# What stops a film buckle from widening

**The claim:** "A buckle stops widening because the crack at its edge runs short of elastic energy."

It is a reasonable thing to say, because many cracks do stop this way. Drive a wedge of fixed thickness between two beams, and the energy release rate falls steeply as the crack grows. Here the crack runs along both sides of a long, straight strip where a compressed film has lifted off its substrate. The curves come from a plate model with clamped edges, using rough values for a 400 nm silicon nitride film on silicon under 1.5 GPa of compression. The interface is assumed to be weak.

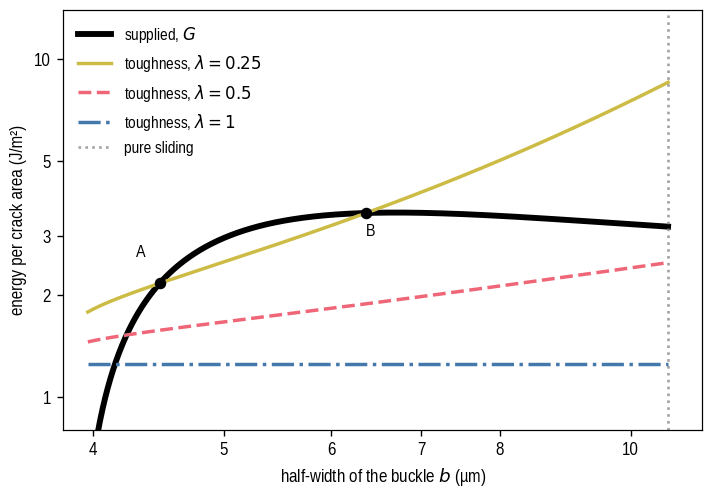

**The black curve: the supply.** $G$ is the elastic energy released per unit of new crack area. Follow it rightwards from its steep rise. It passes over a broad hump, then gives back only about a tenth of its peak value before the dotted line. Unlike the wedge, this crack keeps moving into film that is still fully stressed. Each new unit of area brings in a fresh store of $\sigma^2h/2\bar E\approx2.6$ J/m², where $\sigma$ is the film stress, $h$ the thickness and $\bar E$ the plane-strain modulus.

**The blue line: a fixed price.** Suppose that separating the interface always costs the same. The black curve crosses this line once, on the way up, and stays above it as far as the dotted line. A strip wide enough to start widening finds no stopping point in that range.

**The dotted line: a change in loading.** As the strip widens, the buckled film relaxes more of its compression. The resulting change in membrane force shears the interface and tends to press the crack shut, while the bending moment that pries it open cannot keep pace. At the dotted line the opening part has vanished and only sliding remains. Beyond it the crack faces touch, and the model no longer applies.

**The dashed curve: a price that depends on sliding.** Let $\psi$ be the phase angle of the loading, with $0^\circ$ for pure opening and $|\psi|=90^\circ$ for pure sliding. A simple model for the toughness is

$$\Gamma=\frac{1.25\ \mathrm{J/m^2}}{\cos^2[(1-\lambda)\psi]}.$$

A smaller $\lambda$ means a stronger penalty for sliding. For $\lambda=0.5$ the toughness at the dotted line is twice its pure-opening value, yet the dashed curve still ends below the black one. A rising toughness is therefore not enough for arrest. It has to catch up with the supply while the crack is still open.

**The yellow curve: a price that catches up.** With $\lambda=0.25$ there are two crossings, and they do different jobs. At A the supply overtakes the toughness, so a slightly wider strip grows spontaneously. At B the toughness overtakes the supply, and growth ends if kinetic energy is neglected. A is a threshold; B is a resting place.

## The test of the claim

Lay a ruler horizontally through A. This freezes the toughness at the value it had when growth began. To the right of A, the black curve stays above the ruler all the way to the dotted line. The supply never returns to its starting level, so its decline can't be what stops this crack. At B the crack is receiving considerably more energy per unit area than when it set off. It stops because the next unit of area costs more still.

Where B lies relative to the hump is a less reliable guide. In the figure it sits just before the maximum, but raising $\lambda$ to 0.30 moves the arrest to a half-width of 7.2 µm, on the falling side. Allowing the edges to yield elastically, rather than clamping them, also carries it past the maximum: a finite-element estimate moves the arrest outwards by about 0.6 µm and the start inwards to about 4.2 µm. The ruler test gives the same verdict in that case, since the supply still stays above its starting value up to pure sliding.

## A condition for arrest

The dotted line also gives a quick criterion. If a crack is already widening, and the toughness at pure sliding exceeds the supply there, the two curves must cross first. Read the height at which the black curve meets the dotted line, set it equal to $\Gamma$ at $|\psi|=90^\circ$, and solve for $\lambda$. The result is about 0.43. Any smaller $\lambda$ guarantees that a straight buckle already widening will stop before its crack faces touch, with the other values unchanged.

## Where the claim survives

Falling supply can stop a crack of constant toughness, but only if that toughness lies between the top of the hump and the black curve's height at the dotted line. At 3.4 J/m², for instance, widening would start at a half-width between 5 and 6 µm and end between 8 and 9 µm. That window is only about a tenth of the peak value high. Below it, a buckle that stops widening while its crack is still open needs an interface that becomes harder to separate as the strip grows.